\section*{Pair repulsion and single-atom diffusivity of a Li chain from two diffusion coefficients}

\subsection*{Question}

Li adatoms sit in the furrows of a Mo(112) surface. I model one furrow as a long row of equivalent sites with spacing $a$, each holding at most one atom. Furrows do not influence each other. Two atoms interact only on adjacent sites, with energy $w$, counted positive for repulsion. The coverage $\theta$ is the number of atoms per site.

At $T=300$ K I have two diffusion coefficients for each of two coverages. The collective one, $D_c$, is defined by Fick's law, $J=-D_c\,\partial\rho/\partial x$ with $\rho=\theta/a$, and comes from the decay of a weak, long-wave density modulation. The jump diffusivity comes from the summed displacement of all $N$ atoms in equilibrium:
\begin{equation}
D_J=\lim_{t\to\infty}\frac{1}{2Nt}\Big\langle\Big(\sum_{i=1}^{N}\Delta x_i(t)\Big)^2\Big\rangle .
\end{equation}

The data are made for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
$\theta$ & $D_c$ (nm$^2$/s) & $D_J$ (nm$^2$/s)\\ \hline
0.30 & 1700 & 650\\
0.50 & 3980 & 850
\end{tabular}
\end{center}

The standard errors are 4\% for each diffusivity, 0.01 for each coverage and 2 K for the temperature. All these errors are independent, and the temperature error is common to both rows.

For the motion I assume this rule: an atom hops to an empty adjacent site at rate $\nu$ if the site behind it is empty, and at rate $\nu e^{w/k_BT}$ if that site is occupied. An isolated atom then has diffusivity $D_1=\nu a^2$.

How do I get $w$ and $D_1$ from the table, and how do the errors carry through?

\subsection*{Answer}

The ratio $\Gamma=D_c/D_J$ fixes $w$ without any use of the hop rule. The rule is needed for $D_1$. With
\begin{equation}
B=\frac{1}{(1-\theta)\,\Gamma}
\end{equation}
the two parameters are
\begin{equation}
\frac{w}{k_BT}=-\ln\!\Big[1-\frac{1-B^2}{4\theta(1-\theta)}\Big],\qquad
D_1=D_J\,\frac{(1+B)(1+B-2\theta)}{4(1-\theta)^2}.
\end{equation}
Here is where they come from.

\paragraph{1. The ratio is a thermodynamic quantity.}
By the Einstein relation, a weak force $F$ on every atom gives a mean drift velocity $D_JF/k_BT$. In linear response a gradient of the chemical potential $\mu$ acts as the force $-\partial\mu/\partial x$, so
\begin{equation}
J=-\frac{\rho D_J}{k_BT}\frac{\partial\mu}{\partial x}=-D_J\,\Gamma\,\frac{\partial\rho}{\partial x},\qquad
\Gamma=\frac{1}{k_BT}\frac{\partial\mu}{\partial\ln\theta}.
\end{equation}
Comparison with Fick's law gives $D_c=\Gamma D_J$.

\paragraph{2. Pair probabilities.}
Measure $\mu$ from the free energy of an isolated adatom on a given site, and put $z=e^{\mu/k_BT}$ and $\eta=e^{-w/k_BT}$. With occupations $n=0,1$, the Boltzmann weight of the chain is a product of factors $M_{nn'}=z^{(n+n')/2}\eta^{nn'}$, one per bond. For a long chain, with $\Lambda$ the largest eigenvalue of $M$ and $\varphi$ its normalised eigenvector, adjacent sites have the joint probability $P_{nn'}=\varphi_nM_{nn'}\varphi_{n'}/\Lambda$, and the occupations along the row form a Markov chain. The eigenvector cancels in the combination
\begin{equation}
\frac{P_{11}P_{00}}{P_{10}^2}=\frac{M_{11}M_{00}}{M_{10}^2}=\eta .
\end{equation}
Since $P_{11}=\theta-P_{10}$ and $P_{00}=1-\theta-P_{10}$, this is a quadratic equation for $P_{10}$. The root that gives $\theta(1-\theta)$ at $w=0$ is
\begin{equation}
P_{10}=\frac{2\theta(1-\theta)}{1+B},\qquad B=\sqrt{1-4\theta(1-\theta)(1-\eta)} ,
\end{equation}
and therefore
\begin{equation}
P_{00}=\frac{(1-\theta)(1+B-2\theta)}{1+B}.
\end{equation}
Step 3 shows that this $B$ is the one defined above from the data.

\paragraph{3. The thermodynamic factor.}
Filling the middle site of three empty ones multiplies the weight by $z$. The Markov property gives $P_{010}=P_{10}^2/\theta$ and $P_{000}=P_{00}^2/(1-\theta)$, so
\begin{equation}
z=\frac{P_{010}}{P_{000}}=\frac{4\theta(1-\theta)}{(1+B-2\theta)^2}.
\end{equation}
Write $u=1-2\theta$. Differentiating $B^2$ and eliminating $\eta$ gives
\begin{equation}
\frac{dB}{d\theta}=-\frac{u(1-B^2)}{2\theta(1-\theta)B},\qquad
2-\frac{dB}{d\theta}=\frac{(B+u)(1-uB)}{2\theta(1-\theta)B}.
\end{equation}
The logarithmic derivative of $z$ is then
\begin{equation}
\Gamma=\frac{d\ln z}{d\ln\theta}=\frac{u}{1-\theta}+\frac{2\theta}{B+u}\Big(2-\frac{dB}{d\theta}\Big)
=\frac{u}{1-\theta}+\frac{1-uB}{(1-\theta)B}=\frac{1}{(1-\theta)B}.
\end{equation}
This is exact for the long chain with nearest-neighbour interaction. Solving for $B$ and then for $\eta$ gives the formula for $w$.

At fixed $\theta$, $\Gamma$ rises steadily with $w$. A finite repulsion therefore corresponds to
\begin{equation}
\frac{1}{1-\theta}<\Gamma<\frac{1}{(1-\theta)|1-2\theta|},
\end{equation}
and each $\Gamma$ in this interval gives one $w$. At $\theta=1/2$ the upper bound is infinite and the formula shortens to $w=2k_BT\ln(\Gamma/2)$.

\paragraph{4. The jump diffusivity.}
Your hop rule obeys detailed balance: the ratio of forward to backward rate is $e^{w(n_{i-1}-n_{i+2})/k_BT}$ for a hop from $i$ to $i+1$, which is the Boltzmann factor of the energy change. Put $\kappa=e^{w/k_BT}-1$. In a given configuration, the rightward minus the leftward hop rate across the bond $(i,i+1)$ is
\begin{equation}
\nu\big[n_i(1-n_{i+1})(1+\kappa n_{i-1})-n_{i+1}(1-n_i)(1+\kappa n_{i+2})\big]=\nu(h_i-h_{i+1}),
\end{equation}
\begin{equation}
h_i=n_i+\kappa\,(n_{i-1}n_i+n_in_{i+1}-n_{i-1}n_in_{i+1}).
\end{equation}
Summed around a ring of $L$ sites, these differences cancel in every configuration. The summed displacement thus has no drift, whatever the configuration, and its increments at different times are uncorrelated. Its variance grows by $a^2$ per hop. If $R$ is the mean rate of rightward hops per bond, the total hop rate is $2LR$, and with $N=\theta L$ one gets $D_J=a^2R/\theta$.

To find $R$, compare configurations with and without an atom on site $i$ while site $i+1$ is empty. The weight with the atom is $z\,e^{-wn_{i-1}/k_BT}$ times the weight without it. The hop rate $\nu e^{wn_{i-1}/k_BT}$ cancels the exponential, so $R=\nu zP_{00}$ and
\begin{equation}
D_J=D_1\frac{zP_{00}}{\theta}=D_1\,\frac{4(1-\theta)^2}{(1+B)(1+B-2\theta)} .
\end{equation}
Inversion gives the formula for $D_1$.

\paragraph{5. Values row by row.}
\begin{center}
\begin{tabular}{cccccc}
$\theta$ & $\Gamma$ & $B$ & $w/k_BT$ & $w$ (meV) & $D_1$ (nm$^2$/s)\\ \hline
0.30 & 2.62 & 0.546 & 1.80 & 46.6 & 485\\
0.50 & 4.68 & 0.427 & 1.70 & 44.0 & 518
\end{tabular}
\end{center}

\paragraph{6. How the errors carry through.}
To first order in the errors, differentiating the formula for $w$ gives
\begin{equation}
\delta\frac{w}{k_BT}=g\,(\delta\ln D_c-\delta\ln D_J)-q\,\delta\theta,
\end{equation}
\begin{equation}
g=\frac{B^2}{2\theta(1-\theta)\eta},\qquad
q=\frac{g}{1-\theta}+\frac{(1-\eta)(1-2\theta)}{\theta(1-\theta)\eta}.
\end{equation}
Inserting $B^2=(1-2\theta)^2+4\theta(1-\theta)\eta$ shows what the choice of coverage does:
\begin{equation}
g=2+\frac{(1-2\theta)^2}{2\theta(1-\theta)\eta}\;\ge\;2 .
\end{equation}
The relative error of the ratio is amplified least at half coverage, for any finite $w$. The same procedure for $D_1$ gives
\begin{equation}
\delta\ln D_1=(1+s)\,\delta\ln D_J-s\,\delta\ln D_c+p\,\delta\theta,
\end{equation}
\begin{equation}
s=\frac{B}{1+B}+\frac{B}{1+B-2\theta},\qquad
p=\frac{2+s}{1-\theta}-\frac{2}{1+B-2\theta}.
\end{equation}
With relative error $\sigma_D$ for each diffusivity and $\sigma_\theta$ for the coverage, the variances are
\begin{equation}
\sigma_v^2=2g^2\sigma_D^2+q^2\sigma_\theta^2,\qquad
\sigma_\ell^2=\big[(1+s)^2+s^2\big]\sigma_D^2+p^2\sigma_\theta^2,
\end{equation}
where $v=w/k_BT$ and $\ell=\ln D_1$. For your data:

\begin{center}
\begin{tabular}{ccccccc}
$\theta$ & $g$ & $q$ & $\sigma_v$ & $s$ & $p$ & $\sigma_\ell$\\ \hline
0.30 & 4.31 & 15.8 & 0.291 & 0.931 & 2.07 & 0.0882\\
0.50 & 2 & 4 & 0.120 & 1.30 & 1.92 & 0.107
\end{tabular}
\end{center}

The row at half coverage fixes $w$ better, while the other row fixes $D_1$ better. The two values of $v$ differ by 0.10, against a standard error of 0.31 for the difference. For $\ell$ the corresponding figures are 0.066 and 0.14. Both differences lie within one standard error, so the rows may be combined.

\paragraph{7. Combined result.}
Average $v$ with weights proportional to $1/\sigma_v^2$, and $\ell$ with weights proportional to $1/\sigma_\ell^2$. Each mean has a variance equal to the reciprocal of the summed inverse variances. The temperature enters when $v$ is turned into an energy. Being common to both rows, its error is added after averaging:
\begin{equation}
\sigma_w^2=(k_BT\,\sigma_{\bar v})^2+\Big(w\,\frac{\sigma_T}{T}\Big)^2 .
\end{equation}
The result is
\begin{equation}
w=(44.4\pm 2.9)\ \mathrm{meV},\qquad
D_1=(498\pm 34)\ \mathrm{nm^2/s}.
\end{equation}
The temperature contributes 0.30 meV to the error of $w$. It does not enter the formula for $D_1$, which is the diffusivity at the temperature of the measurement.

The two results share their data, so their errors are correlated. In each row
\begin{equation}
\mathrm{cov}(v,\ell)=-g(1+2s)\,\sigma_D^2-qp\,\sigma_\theta^2 .
\end{equation}
Multiplying each row's covariance by its two averaging weights and adding gives a correlation coefficient of −0.82 between $\bar v$ and $\bar\ell$. An overestimated repulsion thus tends to come with an underestimated $D_1$, and a prediction that uses both needs this covariance.

As a check, put the combined $w$ and $D_1$ back into the formulas for $D_J$ and $D_c=\Gamma D_J$:

\begin{center}
\begin{tabular}{ccc}
$\theta$ & $D_c$ (nm$^2$/s) & $D_J$ (nm$^2$/s)\\ \hline
0.30 & 1680 & 655\\
0.50 & 3890 & 825
\end{tabular}
\end{center}

All four values agree with your table to within the stated error of 4\%. One repulsion energy and one single-atom diffusivity therefore account for both coverages.

The plot below shows your four values with the model's $D_c$ and $D_J$ as functions of coverage, at $T=300$ K and with the combined $w=44.4$ meV and $D_1=498$ nm$^2$/s held fixed. Both curves start from $D_1$ at vanishing coverage and peak somewhat above half coverage, but $D_c$ rises far more steeply, because it contains the additional factor $\Gamma$.

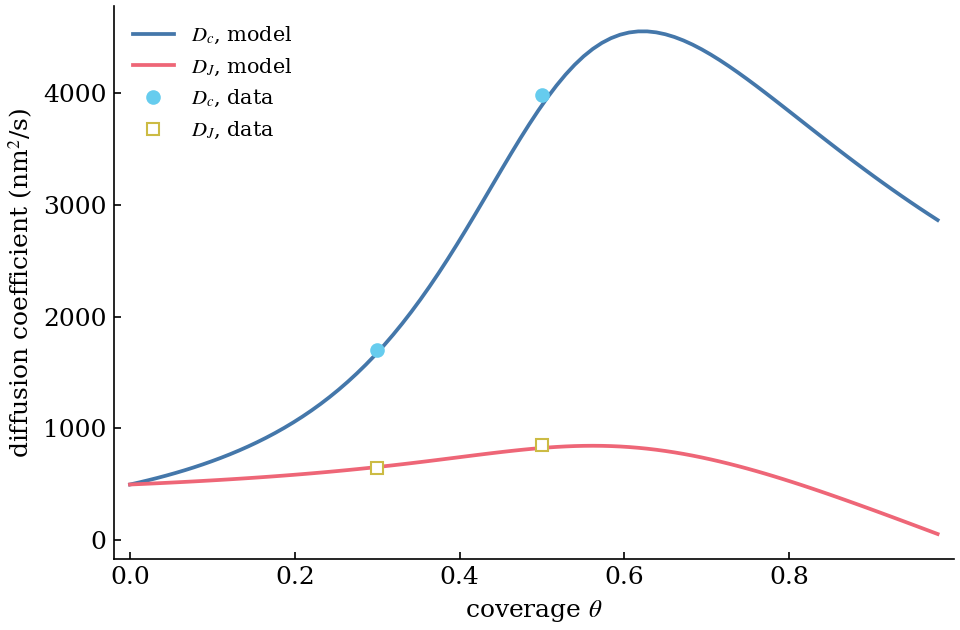

